# Softening and damping by single-electron tunnelling: comments on the steps

A mechanical resonator carries a conducting island that exchanges electrons, one at a time, with a reservoir. Let $E$ be the energy needed to add an electron, $f(E)$ the stationary mean occupation, $G$ the rate at which the occupation relaxes, and $F$ the change of force caused by the added electron. Where $df/dE<0$, the spring constant and the viscous coefficient for a small vibration of angular frequency $\omega$ change by

$$\Delta k=-F^2\left|\frac{df}{dE}\right|\frac{G^2}{G^2+\omega^2},\qquad \Delta\gamma=F^2\left|\frac{df}{dE}\right|\frac{G}{G^2+\omega^2}.\tag{1}$$

### 1. On the premises

- **P1.** The resonator has one mode, with effective mass $m$ and intrinsic viscous force $-\gamma_0\dot x$. The displacement $x$ is measured from static equilibrium and is positive towards a gate. A prime denotes $d/dx$.
- **P2.** The island has a capacitance $C_g(x)$ to the gate, which is held at the voltage $V_g$, and a constant capacitance $C_L$ to its contacts. The total is $C_\Sigma=C_g+C_L$. The contacts are grounded and form one reservoir with temperature $T$ and chemical potential $\mu$. The electron charge is $-e$.
- **P3.** The island holds $N$ or $N+1$ excess electrons. The last one occupies one of $g$ degenerate states, whose orbital energy $\varepsilon$ does not depend on $x$. Other charge states and orbitals are excluded by taking $e^2/C_\Sigma$ and the orbital spacing to be much larger than $k_BT$.
- **P4.** Tunnelling is a sequence of independent jumps with a constant rate parameter $\Gamma$ per state. We take $\hbar G\ll k_BT$ and $\hbar\omega\ll k_BT$, and use golden-rule rates for a sharp level at its instantaneous energy.
- **P5.** Forces are kept to first order in the amplitude $A$. We take $|F|A\ll k_BT$, and $A$ small against the lengths over which the capacitance and the elastic stiffness vary.

Until comment 11 the motion $x(t)$ is prescribed, and "mean" denotes an average over the random tunnelling histories for that motion.

### 2. On why one constant $F$ does two jobs

The added electron pushes the resonator, and the resonator shifts the energy of the electron. Both effects come from one energy function. With $j$ excess electrons the island potential $\varphi_j$ follows from the charge balance $-je=C_L\varphi_j+C_g(\varphi_j-V_g)$:

$$\varphi_j=\frac{C_gV_g-je}{C_\Sigma}.$$

At fixed gate voltage the potential energy for the motion is the field energy minus the work of the voltage source. That work is $V_g$ times the gate charge $C_g(V_g-\varphi_j)$, so

$$U_j=\tfrac12C_L\varphi_j^2+\tfrac12C_g(V_g-\varphi_j)^2-V_gC_g(V_g-\varphi_j)=\tfrac12C_\Sigma\varphi_j^2-\tfrac12C_gV_g^2 .$$

Differentiating at fixed $j$, with $\varphi_j'=C_g'(V_g-\varphi_j)/C_\Sigma$, gives the electrostatic force

$$-U_j'=\tfrac12C_g'(V_g-\varphi_j)^2 .$$

The two potentials differ by $\varphi_N-\varphi_{N+1}=e/C_\Sigma$. Writing $\bar\varphi$ for their average, the addition energy measured from $\mu$ is

$$E(x)=U_{N+1}-U_N+\varepsilon-\mu=-e\bar\varphi+\varepsilon-\mu .\tag{2}$$

Since $\varepsilon$ and $\mu$ do not depend on $x$, the difference of the forces in the two charge states is $-E'$. Factorising the difference of the two squares gives, at $x=0$,

$$F=-E'(0)=\frac{eC_g'}{C_\Sigma}\,(V_g-\bar\varphi),\qquad E(x)=E_0-Fx+O(x^2).\tag{3}$$

Thus $F$ is both the force step and the rate at which the level falls with displacement. It enters the result once in each role, which is why (1) contains $F^2$ and does not depend on the sign of $F$.

### 3. On the spring constant from which $\Delta k$ is counted

Let $\Phi(x)$ be the sum of the elastic energy and $U_N$. Let $n=0$ or $1$ count the added electron, and let $p$ be the mean of $n$. The force in state $n$ is $-\Phi'-nE'$. This is linear in $n$, so its mean is $-\Phi'-pE'$.

In static equilibrium $p=f_0\equiv f(E_0)$ and $\Phi'(0)=Ff_0$. The constant part of the electronic force has therefore been absorbed in the origin of $x$. Put $p=f_0+\delta p$ and expand to first order:

$$-\Phi'-pE'=-kx+F\,\delta p,\qquad k=\Phi''(0)+f_0E''(0).\tag{4}$$

The constant $k$, taken to be positive, is the stiffness with the occupation frozen. It contains the elastic stiffness, the electrostatic spring of the gate, and the variation of $F$ with position. The changes (1) are counted from this $k$ and arise from the term $F\,\delta p$.

### 4. On the meaning of $G$ and $f$

An electron can enter any of $g$ empty states if the reservoir state at the same energy is filled. It can leave the one state it occupies if that reservoir state is empty. With the Fermi function $n_F=1/(1+e^{E/k_BT})$, the rates in and out are

$$W_+=g\Gamma n_F,\qquad W_-=\Gamma(1-n_F).$$

The balance of probability is $\dot p=W_+(1-p)-W_-p$. Collecting the terms in $p$ turns it into

$$\dot p=-G(E)\,[\,p-f(E)\,],\qquad G=W_++W_-,\qquad f=\frac{W_+}{W_++W_-}.\tag{5}$$

The relaxation rate is the sum of the two rates. Inserting them gives

$$G=\Gamma\,[1+(g-1)n_F],\qquad f=\frac{1}{1+g^{-1}e^{E/k_BT}}.\tag{6}$$

For $g=1$ these reduce to $G=\Gamma$ and $f=n_F$. For $g>1$ the relaxation rate depends on the level position, and $f$ is a Fermi function displaced by $k_BT\ln g$. Its slope is

$$\frac{df}{dE}=-\frac{f(1-f)}{k_BT}.\tag{7}$$

The slope is negative at every $E$. Its magnitude is largest, $1/(4k_BT)$, at $f=\tfrac12$, that is, at $E=k_BT\ln g$.

### 5. On the missing term in $dG/dE$

The motion modulates both $G$ and $f$ in (5). To first order, with $\delta E=-Fx$,

$$\delta\dot p=-G\left(\delta p-\frac{df}{dE}\,\delta E\right)-\frac{dG}{dE}\,\delta E\,\bigl[f_0-f(E_0)\bigr].$$

The last bracket is zero by the definition of $f_0$. The modulation of the rate multiplies a departure from the stationary state, which is itself of first order, so the product is of second order. From here on $G$, $f$ and $df/dE$ are evaluated at $E_0$. Multiplying by $F$ gives an equation for the force:

$$\left(\frac{d}{dt}+G\right)F\,\delta p=GKx,\qquad K\equiv-F^2\frac{df}{dE}.\tag{8}$$

The coupling $K$ has the dimension of a spring constant, and by (7) it is positive.

### 6. On how one delayed force becomes a spring and a damper

Multiply (8) by $e^{Gt}$ and integrate from the remote past. The initial condition decays as $e^{-Gt}$ and drops out, leaving

$$F\,\delta p(t)=K\int_0^\infty G\,e^{-G\tau}\,x(t-\tau)\,d\tau .\tag{9}$$

The force follows the displacement averaged over the preceding time $1/G$. For $x=A\cos\omega t$, the addition theorem for the cosine gives

$$x(t-\tau)=x(t)\cos\omega\tau-\frac{\dot x(t)}{\omega}\sin\omega\tau .$$

The two integrals needed are the real and imaginary parts of $\int_0^\infty Ge^{-(G-i\omega)\tau}d\tau=G/(G-i\omega)$:

$$\int_0^\infty Ge^{-G\tau}\cos\omega\tau\,d\tau=\frac{G^2}{G^2+\omega^2},\qquad\int_0^\infty Ge^{-G\tau}\sin\omega\tau\,d\tau=\frac{G\omega}{G^2+\omega^2}.$$

Hence

$$F\,\delta p=K\frac{G^2}{G^2+\omega^2}\,x-K\frac{G}{G^2+\omega^2}\,\dot x .\tag{10}$$

By convention, added stiffness and added viscosity exert the force $-\Delta k\,x-\Delta\gamma\,\dot x$. Comparison with (10) gives

$$\Delta k=-K\frac{G^2}{G^2+\omega^2},\qquad\Delta\gamma=K\frac{G}{G^2+\omega^2}.\tag{11}$$

For $df/dE<0$ we have $K=F^2|df/dE|$, and (11) is the result (1). The signs can be traced for $F>0$. A displacement towards the gate lowers the level, the occupation rises, and the added force points along the displacement, which softens the spring. The force lags by the phase $\arctan(\omega/G)$, and the lagging part opposes the velocity.

Both coefficients depend on $\omega$. For motion that contains several frequencies, (11) applies to each Fourier component of (9) separately.

### 7. On the absolute value

The steps from (5) to (11), apart from the explicit forms (6) and (7), hold for any two rates that depend on $x$ through $E$. Writing $f/(1-f)=W_+/W_-$ and differentiating the logarithm gives

$$\frac{df}{dE}=f(1-f)\,\frac{d}{dE}\ln\frac{W_+}{W_-}.$$

For one equilibrium reservoir $W_+/W_-=g\,e^{-E/k_BT}$, and (7) returns.

As a contrasting model, let electrons enter from a biased source at a rate proportional to $e^{E/E_b}$, with a constant $E_b>0$, and leave to a drain at a constant rate. Then $df/dE=f(1-f)/E_b$ is positive and $K$ is negative. By (11) the spring stiffens and the tunnelling contribution to the damping is negative. The signed form (11) covers this case, while (1) requires a falling $f(E)$. The remaining comments return to the equilibrium reservoir.

### 8. On fast and slow tunnelling

For $G\gg\omega$, (11) gives $\Delta k\to-K$ and $\Delta\gamma\simeq K/G$. The first limit can be obtained independently from equilibrium statistics. Summing over the empty state and the $g$ filled states gives the grand potential

$$\Omega=-k_BT\ln\left(1+g\,e^{-E/k_BT}\right),\qquad\frac{d\Omega}{dE}=f .$$

The chain rule then yields $(\Phi+\Omega)''=\Phi''+fE''+F^2\,df/dE=k-K$ at $x=0$. The fully softened spring is the curvature of the equilibrium free energy.

For $G\ll\omega$ the charge has little time to respond within a period. Then $\Delta k\simeq-KG^2/\omega^2$ and $\Delta\gamma\simeq KG/\omega^2$, and both vanish as $G\to0$.

Between these limits, at fixed $K$ and $\omega$, the inequality $G^2+\omega^2\ge2G\omega$ bounds the damping:

$$\Delta\gamma\le\frac{K}{2\omega}.$$

Equality holds at $G=\omega$, where the softening has half its full value. At every rate $G=-\Delta k/\Delta\gamma$, so the two changes together determine the relaxation rate without knowledge of $F$ or $T$.

The damping forms a single peak, symmetric about $G=\omega$ on a logarithmic axis, while the softening climbs through it from zero to its full value. The figure shows both from (11), as $\omega\,\Delta\gamma/K$ and $-\Delta k/K$ against $G/\omega$ at fixed $K$ and $\omega$. To the left of the crossing the electronic force acts mainly as a damper, and to the right mainly as a negative spring.

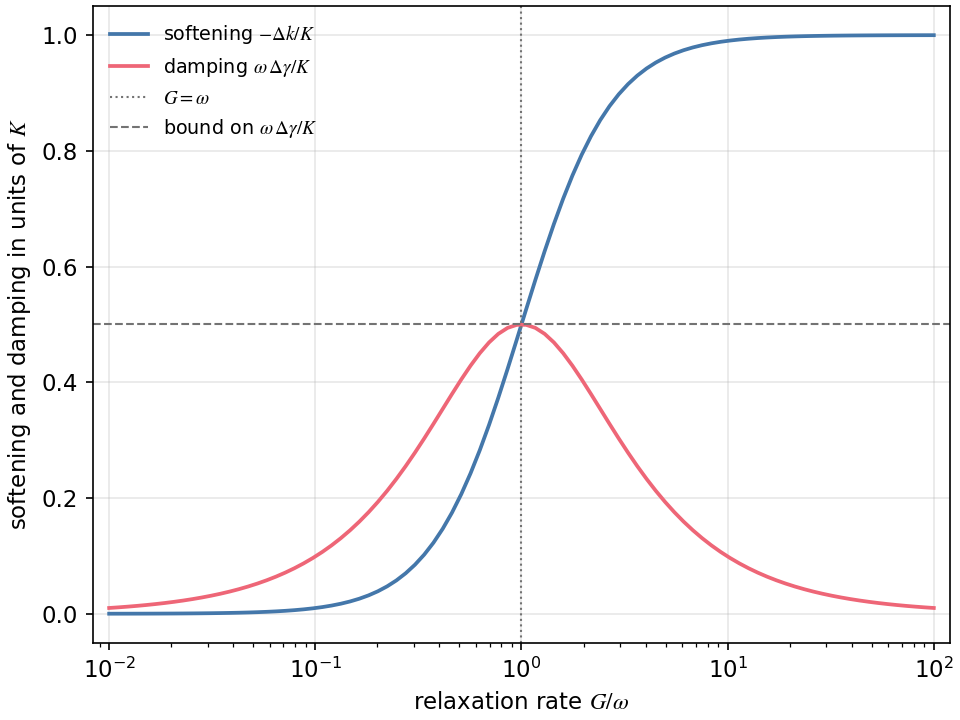

### 9. On where the energy goes

Over one period the term in $x$ of (10) does no work. The term in $\dot x$ does the work

$$\oint F\,\delta p\,dx=-\Delta\gamma\int_0^{2\pi/\omega}\dot x^2\,dt=-\pi\omega\,\Delta\gamma\,A^2$$

on the resonator. Each electron that enters the island removes the energy $E$, measured from $\mu$, from the reservoir, and each electron that leaves returns the value of $E$ at that later moment. The mean heat delivered to the reservoir per period is therefore $-\oint E\,dp$. Integration by parts and (3) give, to order $A^2$,

$$-\oint E\,dp=\oint p\,dE=-F\oint\delta p\,dx=\pi\omega\,\Delta\gamma\,A^2 .$$

The mechanical energy lost equals the heat gained by the reservoir. Electrons leave the island, on average, at a higher energy than that at which they entered.

### 10. On the noise that the mean conceals

Hold $x=0$. The force still jumps by $F$ at each tunnelling event, with fluctuation $\delta F=F(n-f)$. If $n=1$ at time zero, which has probability $f$, then (5) gives the later occupation $f+(1-f)e^{-Gt}$. Multiplying by $f$ and subtracting $f^2$, and using stationarity for negative times, we find

$$\langle\delta F(t)\,\delta F(0)\rangle=F^2f(1-f)\,e^{-G|t|}.$$

Define the two-sided spectral density as $S_F(\omega)=\int_{-\infty}^{\infty}\langle\delta F(t)\,\delta F(0)\rangle e^{i\omega t}dt$. The cosine integral of comment 6, followed by (7) and (11), gives

$$S_F(\omega)=2F^2f(1-f)\frac{G}{G^2+\omega^2}=2k_BT\,\Delta\gamma(\omega).\tag{12}$$

This is the classical fluctuation–dissipation relation. Here the noise and the damping have been calculated separately, so (12) confirms the sign and the factor of $\Delta\gamma$.

### 11. On which $\omega$ to insert for a free resonator

We add the premise that the mean displacement of the free resonator is driven by the linearised mean force (4), so that $m\ddot x+\gamma_0\dot x+kx=F\,\delta p$. With $x$ and $\delta p$ proportional to $e^{st}$, (8) gives $F\,\delta p=KGx/(s+G)$, and therefore

$$(ms^2+\gamma_0s+k)(s+G)-KG=0 .\tag{13}$$

Let $\omega_0=\sqrt{k/m}$, and take $K\ll k$ and $\gamma_0\ll m\omega_0$. Divide (13) by $s+G$, put $s=i\omega_0+\delta s$, and keep the first order in $K$ and $\gamma_0$:

$$2im\omega_0\,\delta s+i\gamma_0\omega_0=\frac{KG}{G+i\omega_0},\qquad\delta s=-\frac{\gamma_0+\Delta\gamma}{2m}+i\,\frac{\Delta k}{2m\omega_0}.$$

The coefficients (11) appear here at $\omega=\omega_0$. Define the quality factor $Q$ by an amplitude decay $e^{-\omega_0t/2Q}$, and write $Q_0=m\omega_0/\gamma_0$. Then

$$\frac{\Delta\omega}{\omega_0}=\frac{\Delta k}{2k},\qquad\frac1Q=\frac1{Q_0}+\frac{\Delta\gamma}{m\omega_0}.\tag{14}$$

The condition $K\ll k$ is tied to P5. Equipartition in the spring $k$ gives the thermal amplitude $x_T=\sqrt{k_BT/k}$, and by (7)

$$\left(\frac{Fx_T}{k_BT}\right)^2=\frac{K}{k\,f(1-f)}\ge\frac{4K}{k}.$$

If the thermal motion satisfies P5, the coupling is therefore weak as well.

### 12. In numbers: a graphene nanoribbon dot above a local gate

Model a suspended nanoribbon as one mode that carries one quantum dot. All its parameters are assumed, and the results belong to this model.

- The mode has mass $m=$ 2 × 10⁻²⁰ kg, frequency $\omega_0/2\pi=$ 100 MHz at frozen occupation, and $Q_0=$ 10⁵.
- The capacitances are $C_g=$ 5 × 10⁻¹⁸ F and $C_L=$ 4.5 × 10⁻¹⁷ F, with $C_g'=$ 2 × 10⁻¹¹ F/m.
- The dot has $N=$ 15 and a level of degeneracy $g=$ 2, separated from the other orbitals as P3 requires. Its energy $\varepsilon$ is chosen so that $E_0=k_BT\ln g$, where $f=\tfrac12$.

Take $V_g=$ 0.5 V and $T=$ 1 K. The frozen stiffness is $k=m\omega_0^2=$ 0.00790 N/m. The average island potential is $\bar\varphi=$ 0.333 mV, and (3) gives $F=$ 3.20 × 10⁻¹⁴ N. From (7) and (8), $K=F^2/4k_BT=$ 1.86 × 10⁻⁵ N/m, so that $K/k=$ 0.00235.

Assume three tunnel barriers that give the ratios $G/\omega_0$ listed below. At this working point (6) gives $G=2g\Gamma/(g+1)$, which fixes $\Gamma$. The other columns follow from (11) and (14).

| $G/\omega_0$ | $\Gamma$ (1/s) | $\Delta k$ (N/m) | $\Delta\gamma$ (kg/s) | $\Delta\omega/2\pi$ (kHz) | $Q$ |
|---|---|---|---|---|---|
| 0.1 | 4.71 × 10⁷ | −1.84 × 10⁻⁷ | 2.93 × 10⁻¹⁵ | −1.16 | 4120 |
| 1 | 4.71 × 10⁸ | −9.28 × 10⁻⁶ | 1.48 × 10⁻¹⁴ | −58.8 | 843 |
| 10 | 4.71 × 10⁹ | −1.84 × 10⁻⁵ | 2.93 × 10⁻¹⁵ | −116 | 4120 |

The ratios that enter the premises are $e^2/(C_\Sigma k_BT)=$ 37.2, $\hbar\omega_0/k_BT=$ 0.0048 and, for the fastest rate, $\hbar G/k_BT=$ 0.048. The thermal amplitude is $x_T=$ 41.8 pm, which gives $Fx_T/k_BT=$ 0.097. In each row the frequency shift and the quality factor agree to within one percent with those of the complex roots of the cubic (13).

The softening grows from row to row. The first and last rows have the same damping, because $\Delta\gamma$ in (11) is unchanged when $G$ is replaced by $\omega^2/G$. In the middle row, where tunnelling is matched to the vibration, the force noise (12) is 4.08 × 10⁻³⁷ N²/Hz, and the tunnelling of one electron on and off the dot lowers the quality factor by a factor of 119.